# Zero-frequency capacitance of a base input from the area under a step transient

## What I want, and the conventions

I bias a SiGe bipolar transistor at a collector current of 1 mA and a temperature of 300 K. At $t=0$ I raise the base voltage by a small step $\Delta V$ and hold the emitter and collector voltages fixed. I write $i(t)$ for the current into the base terminal minus its value before the step. It contains conduction and displacement current. Its final value is $i_\infty$.

Small signals vary as $e^{+j\omega t}$, and $Y(\omega)$ is the current into the base per unit base voltage. I want to show

$$Y(\omega)=\frac{i_\infty}{\Delta V}+\frac{j\omega}{\Delta V}\int_{0^-}^{\infty}\left[i(t)-i_\infty\right]e^{-j\omega t}\,dt ,$$

and from it

$$C_0\equiv\lim_{\omega\to0}\frac{\operatorname{Im}Y(\omega)}{\omega}=\frac{1}{\Delta V}\int_{0^-}^{\infty}\left[i(t)-i_\infty\right]dt .$$

The lower limit $0^-$ means that a current impulse at $t=0$ counts in full. By "capacitance" I mean the coefficient $C_0$ of the terminal admittance. Whether it equals a change of stored charge per volt is a separate question, which I settle on a model below.

## Route one: build the sine wave out of steps

Here I look at the terminal and at nothing inside the device. I take the response to be linear, causal and independent of the time origin. Per volt of step it has the form

$$\frac{i(t)}{\Delta V}=C_\infty\,\delta(t)+g(t),\qquad g(t)=0\ \text{for}\ t<0,\qquad g(t)\to G ,$$

with $G=i_\infty/\Delta V$. The impulse carries the charge $C_\infty\Delta V$. I also require that $|g(t)-G|$ has a finite integral over $t>0$.

**Any smooth drive.** Let $v(t)$ be a smooth voltage that vanishes in the remote past. Then

$$v(t)=\int_{-\infty}^{t}v'(t')\,dt' ,$$

so the drive is a stack of steps, the one at $t'$ having height $v'(t')\,dt'$. Each step produces the known response, delayed by $t'$. Adding them and setting $u=t-t'$ gives

$$i_v(t)=C_\infty v'(t)+\int_0^\infty g(u)\,v'(t-u)\,du .$$

I split $g(u)=G+[g(u)-G]$. The constant part integrates to $G\,v(t)$, because $v$ vanishes in the remote past. Hence

$$i_v(t)=G\,v(t)+C_\infty v'(t)+\int_0^\infty [g(u)-G]\,v'(t-u)\,du .$$

**The sine wave.** A pure sine wave doesn't vanish in the remote past, so I let it grow slowly: $v(t)=\hat v\,e^{st}$ with $s=j\omega+\eta$ and $\eta>0$. Then $v'(t-u)=s\,\hat v\,e^{st}e^{-su}$, and the current is $\hat v\,e^{st}$ times

$$G+s\left\{C_\infty+\int_0^\infty [g(u)-G]\,e^{-su}\,du\right\}.$$

Now I let $\eta\to0$. The integrand is bounded in magnitude by $|g(u)-G|$, whose integral is finite, so dominated convergence lets me take the limit under the integral:

$$Y(\omega)=G+j\omega H(\omega),\qquad H(\omega)=C_\infty+\int_0^\infty[g(u)-G]\,e^{-j\omega u}\,du .$$

The braces hold the impulse and the tail together. They are the one-sided Fourier integral of $[i(t)-i_\infty]/\Delta V$ taken from $0^-$, so this is the first formula.

**Low frequency.** $G$ is real, so $\operatorname{Im}Y/\omega=\operatorname{Re}H(\omega)$. The same bound makes $H$ continuous at $\omega=0$, and $H(0)$ is real. The limit is therefore

$$C_0=H(0)=C_\infty+\int_0^\infty[g(u)-G]\,du ,$$

which is the second formula.

**The same number from a ramp.** I can also read $C_0$ without any frequency. For $v=\rho t$ from $t=0$ on, the stack of steps gives

$$i_v(t)=\rho\left\{C_\infty+\int_0^t g(u)\,du\right\}=\rho\left\{Gt+C_\infty+\int_0^t[g(u)-G]\,du\right\}.$$

At late times this approaches $\rho\,(Gt+C_0)$. The area under the step transient, per volt of step, is thus the late-time offset of the ramp current from its conduction line $\rho\,Gt$, per unit ramp rate.

## Route two: compare two solutions of the discretised equations

Now I open the device and use no superposition of delayed steps. I solve the same linearised equations once for a sine wave and once for a step, and compare the answers by matrix algebra.

**The equations.** I discretise drift-diffusion in space and linearise about the bias point. The continuity equations give the time derivatives of the carrier increments as linear combinations of carrier increments, potential increments and $v$. Poisson's equation has no time derivative. With its matrix invertible, it gives the potentials as linear combinations of the carriers and $v$, and I eliminate them. The carrier increments, collected in $x$, then obey

$$\dot x=-A\,x+b\,v .$$

The terminal current is a linear combination of $x$, $v$, $\dot x$ and $\dot v$, the derivatives coming from the displacement current. I replace $\dot x$ by the equation above and get

$$i=c^{T}x+g_0v+C_\infty\dot v .$$

I assume a stable bias point: every eigenvalue of $A$ has a positive real part. So $A$ and $A+j\omega$ (short for $A+j\omega\mathbb 1$) are invertible.

**Sine-wave solution.** With $v=\hat v e^{j\omega t}$, the state is $x=(A+j\omega)^{-1}b\,\hat v e^{j\omega t}$, so

$$Y(\omega)=g_0+c^{T}(A+j\omega)^{-1}b+j\omega C_\infty .$$

**Step solution.** The bounded voltage step can't make $x$ jump, so $x(0^+)=0$ and

$$x(t)=\left(\mathbb 1-e^{-At}\right)A^{-1}b\,\Delta V .$$

The final current is $i_\infty=(g_0+c^{T}A^{-1}b)\,\Delta V$. What remains after subtracting it is, in the integral from $0^-$,

$$\frac{i(t)-i_\infty}{\Delta V}=C_\infty\delta(t)-c^{T}e^{-At}A^{-1}b .$$

**Comparison.** Stability gives $\int_0^\infty e^{-(A+j\omega)t}dt=(A+j\omega)^{-1}$. The right side of the first formula becomes

$$g_0+c^{T}A^{-1}b+j\omega C_\infty-j\omega\,c^{T}(A+j\omega)^{-1}A^{-1}b .$$

From $j\omega=(A+j\omega)-A$ I have

$$j\omega\,(A+j\omega)^{-1}A^{-1}=A^{-1}-(A+j\omega)^{-1}.$$

The two terms with $A^{-1}$ cancel, and what is left is the sine-wave solution. This proves the first formula again. At $\omega=0$ the integral gives

$$C_0=C_\infty-c^{T}A^{-2}b .$$

The sine-wave solution has the same limit of $\operatorname{Im}Y/\omega$, because $(A+j\omega)^{-1}=A^{-1}-j\omega A^{-2}+O(\omega^2)$ and all matrices are real.

**What backward Euler does to the area.** This route also tells me how to add up a simulated transient. With a fixed time step $h$, $x_0=0$ and $x_\infty=A^{-1}b\,\Delta V$, backward Euler reads

$$x_n-x_{n-1}=-hA\,(x_n-x_\infty),\qquad n\ge1 .$$

I sum from 1 to $N$. The left side telescopes:

$$h\sum_{n=1}^{N}(x_n-x_\infty)=-A^{-1}x_N .$$

The voltage change falls entirely in the first step, where the displacement term is $C_\infty\Delta V/h$. So

$$\frac{h}{\Delta V}\sum_{n=1}^{N}(i_n-i_\infty)=C_\infty-\frac{c^{T}A^{-1}x_N}{\Delta V}\;\longrightarrow\;C_\infty-c^{T}A^{-2}b=C_0 .$$

The limit $N\to\infty$ exists because each mode shrinks by $1/|1+h\lambda|<1$ per step. The right-endpoint sum therefore has no time-step error in this linear problem, although the individual currents $i_n$ depend on $h$. The first sample must stay in the sum, since it carries the impulse.

## A base input to test both routes

**The model.** I take a one-dimensional, field-free neutral base in low injection, with uniform doping and uniform Ge content. Its assumed width is $W=$ 20 nm and its assumed electron diffusivity is $D=$ 5 cm²/s. I leave out recombination in the base and set the excess electron density at the collector edge to zero. The further assumed parameters are:

- current gain $\beta=$ 200, static and small-signal, with hole injection into the emitter following the junction voltage at once;
- base resistance $R_b=$ 50 Ω;
- depletion capacitance $C_j=$ 20 fF behind $R_b$;
- wiring capacitance $C_x=$ 5 fF at the terminal.

Both capacitances lead to electrodes at fixed voltage. The numbers below belong to this model.

With $I_C\propto e^{qV/k_BT}$, where $V$ is the inner junction voltage and $q$ the elementary charge, the transconductance is $g_m=qI_C/(k_BT)=$ 38.7 mA/V. The input conductance is $g_\pi=g_m/\beta$, and the diffusion time is $\tau_D=W^2/D=$ 0.800 ps.

**One interior grid point.** Let $v_1$ be the increment of the inner junction voltage. I scale the electron density so that it equals $v_1$ at the emitter edge, and call its midpoint value $v_2$. The electron currents through the two halves of the base are $2g_m(v_1-v_2)$ and $2g_mv_2$. In the static state $v_2=v_1/2$, and both equal $g_mv_1$. The stored charge, with half weights at the edges, is

$$Q_b=g_m\tau_D\left(\frac{v_1}{4}+\frac{v_2}{2}\right),$$

and the midpoint cell obeys $\tau_D\dot v_2=4(v_1-2v_2)$. Neutrality makes the base contact supply the holes that match $Q_b$, so

$$\frac{v-v_1}{R_b}=g_\pi v_1+C_j\dot v_1+\dot Q_b,\qquad i=\frac{v-v_1}{R_b}+C_x\dot v .$$

In scaled time $\theta=t/\tau_D$, with $r=g_mR_b$ and $\kappa=C_j/(g_m\tau_D)+1/4$, the state $(v_1,v_2)$ has

$$A=\begin{pmatrix}(1/r+1/\beta+2)/\kappa&-4/\kappa\\-4&8\end{pmatrix},\qquad b=\begin{pmatrix}1/(r\kappa)\\0\end{pmatrix}.$$

The trace is positive, and so is the determinant, $8(1/r+1/\beta)/\kappa$. The off-diagonal product is positive too, so the eigenvalues $\lambda_1<\lambda_2$ are real and positive. The two time constants $\tau_D/\lambda$ are 1.78 ps and 0.0772 ps.

**Area in closed form.** The static inner voltage is $p\,\Delta V$ with $p=1/(1+g_\pi R_b)$. The static charge behind $R_b$ is $C_i\,p\,\Delta V$, where

$$C_i=C_j+\frac{g_m\tau_D}{2}.$$

Let $S$ be the area of $i-i_\infty$ without the impulse. Integrating the balance at the inner node gives

$$S=C_i\,p\,\Delta V+g_\pi\int_0^\infty(v_1-p\,\Delta V)\,dt .$$

For $t>0$ the resistor gives $v_1-p\,\Delta V=-R_b(i-i_\infty)$, so the last integral is $-R_bS$. I solve for $S$ and add the impulse:

$$S=C_i\,p^2\,\Delta V,\qquad C_0=C_x+\frac{C_i}{(1+g_\pi R_b)^2}.$$

This gives $C_0=$ 39.80 fF. The total stored charge per volt of terminal step is instead $C_x+C_i\,p=$ 40.13 fF. The area is smaller because $g_\pi v_1$ lags behind its final value while the inner node charges. The two agree in this model when $g_\pi R_b=0$.

**The whole transient.** From the two-by-two matrix exponential I get, for $\theta>0$,

$$\frac{i-i_\infty}{g_m\Delta V}=\frac{(\lambda_2p-b_1)\,e^{-\lambda_1\theta}+(b_1-\lambda_1p)\,e^{-\lambda_2\theta}}{r\,(\lambda_2-\lambda_1)},\qquad b_1=\frac{1}{r\kappa}.$$

Numerical integration of this curve, plus the impulse, reproduces $C_0$. Weighted with $e^{-j\omega t}$ at 100 GHz, it reproduces the direct matrix solution: $\operatorname{Re}Y=$ 11.0 mA/V and $\operatorname{Im}Y/\omega=$ 20.48 fF. The latter lies below $C_0$.

How low must the frequency be for $\operatorname{Im}Y/\omega$ to give the area $C_0$? I plot $\operatorname{Im}Y/\omega$ from the matrix solution against frequency, with $I_C=$ 1 mA, $R_b=$ 50 Ω and all other model parameters held at the values above. The curve levels off at $C_0$ well below 89.4 GHz, the corner frequency $\lambda_1/(2\pi\tau_D)$ of the slower time constant, and far above it falls towards the wiring capacitance $C_x$.

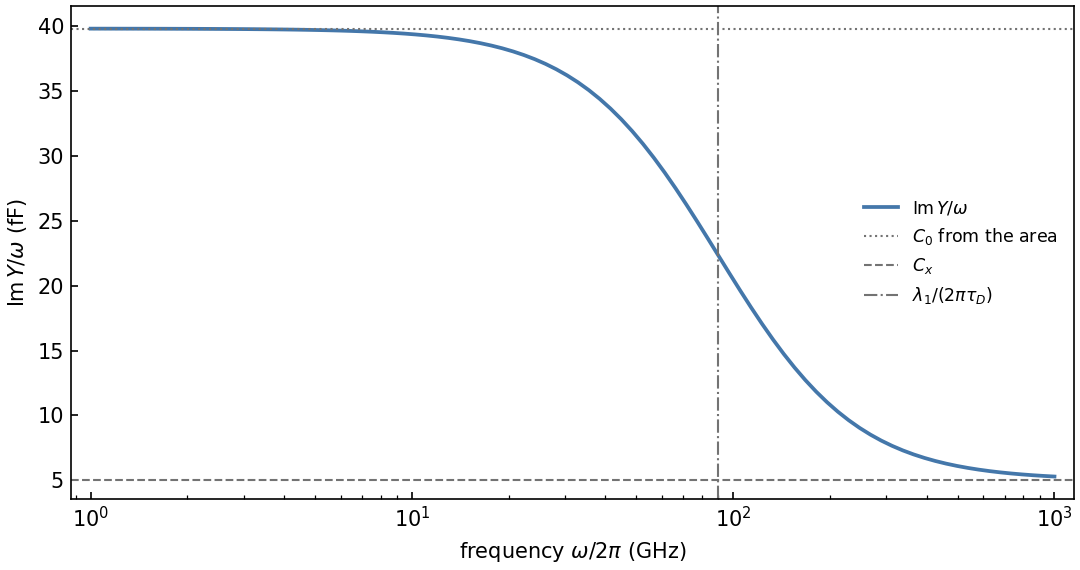

**The simulated sum.** I now run backward Euler with $h=$ 1 ps, which is longer than the faster time constant. The accumulated right-endpoint sum is:

| Steps | Elapsed time (ps) | Sum per volt (fF) |
|---|---|---|
| 4 | 4 | 33.954 |
| 16 | 16 | 39.769 |
| 64 | 64 | 39.796 |

The last entry agrees with the closed form for $C_0$. If I drop the impulse of $C_x$, the result falls to 34.80 fF.

**The continuous base.** To see what the grid does, I set $R_b=0$ and solve the diffusion equation itself after a unit step of density at the emitter edge. With $\xi$ the position divided by $W$, the scaled density is

$$1-\xi-\sum_{n=1}^{\infty}\frac{2}{n\pi}\sin(n\pi\xi)\,e^{-n^2\pi^2\theta}.$$

Integrating over $\xi$ and differentiating in time gives the charging current of the base,

$$4g_m\Delta V\sum_{n\ \mathrm{odd}}e^{-n^2\pi^2\theta}.$$

It diverges as $\theta\to0$, but its terms are positive, so I may integrate them one by one. The area is $4g_m\tau_D\Delta V\sum_{n\ \mathrm{odd}}1/(n^2\pi^2)=g_m\tau_D\Delta V/2$. That is the grid's value: half weights at the edges integrate the linear static profile without error.

The next order does differ. With $z=j\omega\tau_D$, the first formula gives the diffusion part of $Y/g_m$ as $z/2-z^2/24+\dots$ for the continuous base. The grid gives $z/4+2z/(z+8)=z/2-z^2/32+\dots$. Agreement in $C_0$ is thus no proof that the grid resolves the frequency dependence.

## What each route assumes

**Shared premise: a small step.** Both routes use the linear response. For a finite step in the model with $R_b=0$, the edge density changes by the factor $e^{u}$ with $u=q\Delta V/(k_BT)$. The diffusion part of the area per volt is then multiplied by $(e^u-1)/u$. At $\Delta V=$ 1 mV this raises it by 1.96 %. Averaging the results for $+\Delta V$ and $-\Delta V$ changes the factor to $\sinh u/u$, and the excess to 0.0249 %. The first-order error in $u$ has cancelled.

**Route one** assumes:

- a linear, causal response that doesn't depend on the time origin;
- a step current made of an impulse and an ordinary function that settles to $i_\infty$;
- a finite integral of $|i-i_\infty|$ over $t>0$.

It needs no internal equations and no finite number of states. The continuous base with its divergent initial current is covered, because that current is integrable.

**Route two** assumes:

- a finite set of linearised equations with constant coefficients;
- an invertible Poisson matrix, so that the potentials can be eliminated;
- eigenvalues of $A$ with positive real parts.

From these it derives exponential settling, and so the finite integral that route one has to require. In return it gives $C_0=C_\infty-c^{T}A^{-2}b$ from static solves alone, and the backward Euler sum that yields the same number. Its result is the capacitance of the discretised device, so the spatial grid has to be judged separately.